\section*{Surface acceptor concentration from ampoule pressures}

\subsection*{Premises and conventions}

A GaAs crystal, elemental Zn and added As are sealed in an evacuated ampoule at one uniform temperature $T$. The task is to find the substitutional Zn concentration at the crystal surface from the vapour pressures, and the pressures from the weighed charges.

\begin{itemize}
\item The vapour is an ideal gas of Zn, As$_4$ and As$_2$. Activities are $a_i=P_i/P^\circ$, with $P^\circ$ the standard pressure.
\item The surface layer of the crystal is in equilibrium with the vapour. $C_s$ is taken just inside the crystal, behind any surface space charge, so that local neutrality holds there.
\item Zn sits on Ga sites as the singly ionised acceptor Zn$_s^-$. Neutral Zn acceptors and interstitial Zn are neglected.
\item Defects on the Ga sublattice do not interact, apart from their common coupling to the Fermi level $E_F$.
\item Holes and electrons obey Boltzmann statistics. The hole premise is lifted later as a check.
\item $[V]$ denotes the concentration of neutral Ga vacancies, $p$ and $n$ those of holes and electrons, $n_i$ the intrinsic concentration, $N_G$ the density of Ga sites and $N_v$ the effective density of states of the valence band.
\end{itemize}

\subsection*{Step 1: configurational entropy}

Let the Ga sublattice hold $N_{\rm Ga}$ Ga atoms, $N_V$ neutral vacancies and $N_Z$ Zn atoms, with $M=N_{\rm Ga}+N_V+N_Z$ sites. Stirling's formula for the number of arrangements gives
\begin{equation}
\frac{S}{k}=M\ln M-N_{\rm Ga}\ln N_{\rm Ga}-N_V\ln N_V-N_Z\ln N_Z .
\label{S}
\end{equation}
Two changes are needed. Adding one empty Ga site raises $N_V$, and $M$ with it, by one:
\begin{equation}
\frac{1}{k}\frac{\partial S}{\partial N_V}=\ln\frac{M}{N_V}.
\label{S1}
\end{equation}
Filling a vacancy with Zn raises $N_Z$ and lowers $N_V$ by one, at fixed $M$:
\begin{equation}
\frac{1}{k}\left(\frac{\partial S}{\partial N_Z}-\frac{\partial S}{\partial N_V}\right)=\ln\frac{N_V}{N_Z}.
\label{S2}
\end{equation}
Per unit volume, $N_V/M=[V]/N_G$ and $N_Z/N_V=C_s/[V]$.

\subsection*{Step 2: arsenic vapour sets the neutral vacancies}

An As atom from the vapour can extend the crystal by one occupied As site and one empty Ga site:
\begin{equation}
\tfrac14\,{\rm As_4(g)}\rightleftharpoons {\rm As_{As}}+V_{\rm Ga}^0 .
\label{r1}
\end{equation}
Let $g_1$ be the free energy of this extension without the configurational part. By (\ref{S1}), equilibrium requires
\begin{equation}
\tfrac14\left(\mu_4^\circ+kT\ln a_4\right)=g_1+kT\ln\frac{[V]}{N_G},
\end{equation}
where $\mu_4^\circ$ is the standard chemical potential per As$_4$ molecule. Hence
\begin{equation}
[V]=K_V\,a_4^{1/4},\qquad
K_V=N_G\exp\frac{\mu_4^\circ/4-g_1}{kT}.
\label{V}
\end{equation}
The exponent is the inverse of the number of As atoms per molecule. The Fermi level does not enter, because the vacancy in (\ref{r1}) is neutral.

\subsection*{Step 3: zinc fills the vacancies}

The incorporation reaction is
\begin{equation}
{\rm Zn(g)}+V_{\rm Ga}^0\rightleftharpoons {\rm Zn}_s^-+h^+ .
\label{r2}
\end{equation}
Zn$_s^-$ takes up an electron from the valence band, which contributes $-E_F$ to the free energy of the products. With Boltzmann statistics, $p=N_v\exp[(E_v-E_F)/kT]$, so
\begin{equation}
-E_F=-E_v+kT\ln\frac{p}{N_v}.
\label{EF}
\end{equation}
Let $g_2$ be the free energy of replacing $V_{\rm Ga}^0$ by Zn$_s^-$, without the configurational part and on the same electron energy scale as $E_F$. By (\ref{S2}) and (\ref{EF}),
\begin{equation}
\mu_{\rm Zn}^\circ+kT\ln a_{\rm Zn}=g_2+kT\ln\frac{C_s}{[V]}-E_v+kT\ln\frac{p}{N_v}.
\end{equation}
Solving for the product of acceptors and holes,
\begin{equation}
C_s\,p=K_Z\,a_{\rm Zn}[V],\qquad
K_Z=N_v\exp\frac{\mu_{\rm Zn}^\circ-g_2+E_v}{kT}.
\label{Z}
\end{equation}

\subsection*{Step 4: elimination of the vacancy}

Inserting (\ref{V}) into (\ref{Z}) gives
\begin{equation}
C_s\,p=Q,\qquad Q\equiv K\,a_{\rm Zn}\,a_4^{1/4},\qquad K=K_ZK_V .
\label{Q}
\end{equation}
$K$ depends on temperature and has the dimension of a concentration squared. Equation (\ref{Q}) is the mass-action law of the sum of (\ref{r1}) and (\ref{r2}),
\begin{equation}
{\rm Zn(g)}+\tfrac14\,{\rm As_4(g)}\rightleftharpoons{\rm Zn}_s^-+{\rm As_{As}}+h^+ ,
\label{sum}
\end{equation}
in which the vacancy has cancelled.

Charged vacancies do not change this law. For $V^0\rightleftharpoons V^-+h^+$, mass action gives $[V^-]\,p=K_-[V]$. Filling these vacancies by ${\rm Zn(g)}+V^-\rightleftharpoons{\rm Zn}_s^-$ gives $C_s\propto a_{\rm Zn}[V^-]\propto a_{\rm Zn}[V]/p$, which is (\ref{Z}) again. Charged vacancies act through the neutrality condition, where they are neglected here.

\subsection*{Step 5: neutrality}

Without compensating donors,
\begin{equation}
p=C_s+n,\qquad np=n_i^2 .
\label{neut}
\end{equation}
Multiply the first relation by $p$ and use (\ref{Q}): $p^2=Q+n_i^2$. The positive root gives
\begin{equation}
p=\sqrt{Q+n_i^2},\qquad
C_s=\frac{Q}{\sqrt{Q+n_i^2}} .
\label{C}
\end{equation}

\emph{Extrinsic limit.} For $Q\gg n_i^2$ the holes come from the acceptors, $p\to C_s$, and
\begin{equation}
C_s\to\sqrt Q=K^{1/2}a_{\rm Zn}^{1/2}a_4^{1/8}
=\frac{K^{1/2}}{(P^\circ)^{5/8}}\,P_{\rm Zn}^{1/2}P_{\rm As_4}^{1/8}.
\label{main}
\end{equation}
This is the sought law. The square root of the Zn pressure arises because each acceptor brings its own hole. The same square root turns the vacancy exponent $1/4$ into $1/8$.

The error of (\ref{main}) against (\ref{C}) is bounded. With $x=n_i^2/Q$, convexity of $(1+x)^{-1/2}$ gives
\begin{equation}
1-\frac{x}{2}\le\frac{C_s}{\sqrt Q}=(1+x)^{-1/2}\le1 .
\end{equation}

\emph{Intrinsic limit.} For $Q\ll n_i^2$, $p\to n_i$ and
\begin{equation}
C_s\to\frac{Q}{n_i}=\frac{K}{n_i}\,a_{\rm Zn}\,a_4^{1/4}.
\end{equation}
Both exponents are twice those of (\ref{main}).

\emph{Between the limits.} Differentiating the logarithm of (\ref{C}) gives
\begin{equation}
\frac{\partial\ln C_s}{\partial\ln a_{\rm Zn}}
=\frac12\left(1+\frac{n_i^2}{Q+n_i^2}\right),\qquad
\frac{\partial\ln C_s}{\partial\ln a_4}
=\frac18\left(1+\frac{n_i^2}{Q+n_i^2}\right).
\label{slope}
\end{equation}
The fraction in the brackets equals $n/p$, so the exponents measure how far the surface is from extrinsic conditions.

\subsection*{Step 6: what compensation would do}

Let ionised donors of fixed concentration $D$ be present, and let $n$ be neglected. Then $p=C_s-D$ and $C_s(C_s-D)=Q$, with the positive root
\begin{equation}
C_s=\frac D2+\sqrt{\frac{D^2}{4}+Q}
=\sqrt Q+\frac D2+O\!\left(\frac{D^2}{\sqrt Q}\right).
\label{D}
\end{equation}
Donors lower $p$ and thereby raise the acceptor uptake. The Zn exponent becomes
\begin{equation}
\frac{\partial\ln C_s}{\partial\ln a_{\rm Zn}}=\frac{C_s-D}{2C_s-D}=\frac{p}{C_s+p},
\end{equation}
which lies below $1/2$ for $D>0$. Negligible compensation therefore means $D\ll2\sqrt Q$.

\subsection*{Step 7: pressures from the charges}

Let the Zn and As charges evaporate completely, let no other condensed phase form, and let exchange with the crystal be small against both charges. For masses $m_{\rm Zn}$, $m_{\rm As}$, atomic masses $M_{\rm Zn}$, $M_{\rm As}$ and free ampoule volume $V_a$,
\begin{equation}
a_{\rm Zn}=\frac{m_{\rm Zn}}{M_{\rm Zn}}\frac{kT}{V_aP^\circ},\qquad
A\equiv\frac{m_{\rm As}}{M_{\rm As}}\frac{kT}{V_aP^\circ}=4a_4+2a_2 .
\label{gas}
\end{equation}
The second relation counts As atoms in both molecules. The dissociation ${\rm As_4}\rightleftharpoons2\,{\rm As_2}$ adds $K_d=a_2^2/a_4$. Eliminating $a_4$ leaves $4a_2^2/K_d+2a_2-A=0$, whose positive root gives
\begin{equation}
a_2=\frac{K_d}{4}\left(\sqrt{1+\frac{4A}{K_d}}-1\right),\qquad
a_4=\frac{a_2^2}{K_d}.
\label{a4}
\end{equation}
For $A\gg K_d$, $a_4\to A/4$. The extrinsic law then reads $C_s\propto m_{\rm Zn}^{1/2}m_{\rm As}^{1/8}$ at fixed $T$ and $V_a$.

The choice of arsenic molecule does not affect the physics. Inserting $a_4=a_2^2/K_d$ into (\ref{main}) gives $C_s\propto a_{\rm Zn}^{1/2}a_2^{1/4}$ at fixed $T$, the same surface concentration written with the As$_2$ pressure.

\subsection*{Step 8: check on hole statistics}

For a parabolic valence band, $p=N_vF_{1/2}(\eta)$ with $\eta=(E_v-E_F)/kT$. Here $F_{1/2}$ carries the prefactor $1/\Gamma(3/2)$, so that $F_{1/2}\to e^\eta$ for $\eta\to-\infty$. The equilibrium of Step 3 contains $E_F$, not $p$ itself. Hence $N_ve^\eta$ replaces $p$ in (\ref{Q}) and in the electron relation:
\begin{equation}
C_sN_ve^\eta=Q,\qquad nN_ve^\eta=n_i^2 .
\end{equation}
Neutrality, $N_vF_{1/2}(\eta)=C_s+n$, then becomes
\begin{equation}
e^\eta F_{1/2}(\eta)=\frac{Q+n_i^2}{N_v^2},\qquad C_s=\frac{Q}{N_v}e^{-\eta}.
\label{FD}
\end{equation}
The first equation fixes $\eta$, the second gives $C_s$ without the Boltzmann premise for holes.

\subsection*{Numerical illustration: Zn and As charges over GaAs}

\emph{Conditions.} $T$ = 1123 K, $V_a$ = 20 cm$^3$, $m_{\rm Zn}$ = 0.2 mg, $m_{\rm As}$ = 10 mg, $P^\circ$ = 100 kPa. The atomic masses are 65.38 u for Zn and 74.92 u for As.

\emph{Assumed model parameters at this temperature.}
\begin{itemize}
\item Assumed incorporation constant $K$ = 10³⁹ cm$^{-6}$.
\item Assumed dissociation constant $K_d$ = 0.002.
\item Assumed intrinsic concentration $n_i$ = 2 × 10¹⁷ cm$^{-3}$.
\item Assumed valence-band density of states $N_v$ = 6 × 10¹⁹ cm$^{-3}$.
\end{itemize}
The concentrations below are those of the model with these parameters.

\emph{Pressures.} Equation (\ref{gas}) gives $P_{\rm Zn}$ = 1.43 kPa and $A$ = 0.623. Equation (\ref{a4}) gives $P_{\rm As_4}$ = 14.7 kPa and $P_{\rm As_2}$ = 1.72 kPa.

\emph{Surface concentration.} From (\ref{Q}), $Q$ = 8.85 × 10³⁶ cm$^{-6}$. The results are:

\begin{center}
\begin{tabular}{ll}
Expression & $C_s$ (cm$^{-3}$)\\ \hline
extrinsic law (\ref{main}) & 2.974 × 10¹⁸\\
with intrinsic carriers (\ref{C}) & 2.968 × 10¹⁸\\
with Fermi--Dirac holes (\ref{FD}) & 2.942 × 10¹⁸
\end{tabular}
\end{center}

The extrinsic law lies 0.23\,\% above (\ref{C}). Fermi--Dirac statistics lower the value of (\ref{C}) by 0.87\,\%. The premises of extrinsic material and Boltzmann holes thus change the model's result by less than two percent each.

\emph{Uptake.} Let the crystal have a surface of 4 cm$^2$ and a Zn profile that does not rise inward and ends at a depth of 2000 nm. The crystal then holds at most $C_s$ times area times depth, which is 0.13\,\% of the Zn charge. By (\ref{sum}) each Zn atom takes one As atom along, which removes at most 0.0030\,\% of the As charge.

\emph{Sensitivity.} Doubling the Zn charge multiplies $C_s$ from (\ref{C}) by 1.416. Doubling the As charge instead multiplies it by 1.093. In this model the Zn charge is therefore the strong control of the surface concentration and the As charge the weak one, as the exponents $1/2$ and $1/8$ require.

The surface concentration $C_s$ from (\ref{C}) is plotted against the Zn charge together with its two limits, at $T$ = 1123 K, $V_a$ = 20 cm$^3$, $m_{\rm As}$ = 10 mg and the assumed parameters above. The limits cross where $Q=n_i^2$, at $m_{\rm Zn}$ = 9.0 × 10⁻⁴ mg. Below this charge $C_s$ approaches proportionality to $m_{\rm Zn}$, and above it the curve bends over to the square-root law.

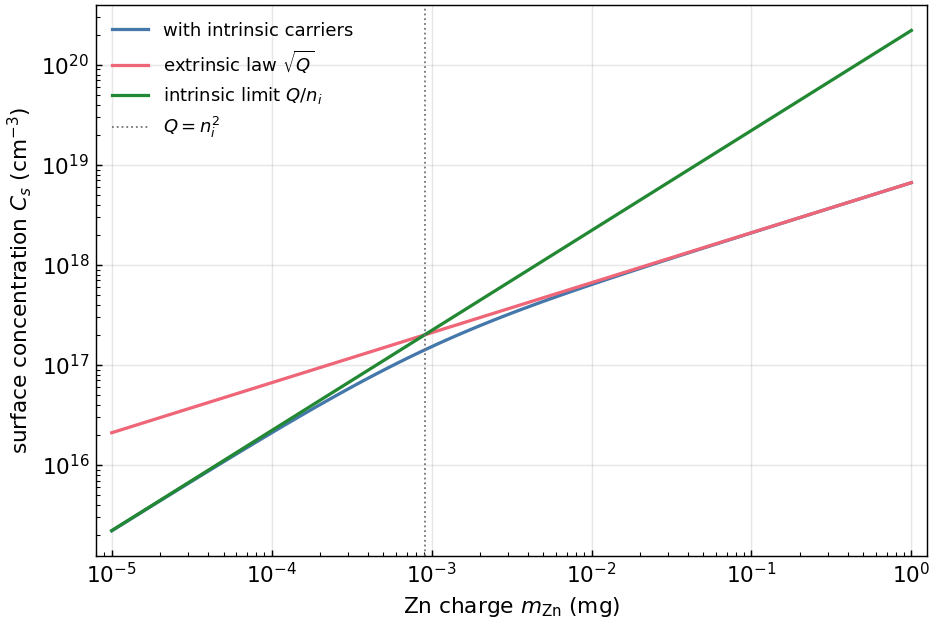

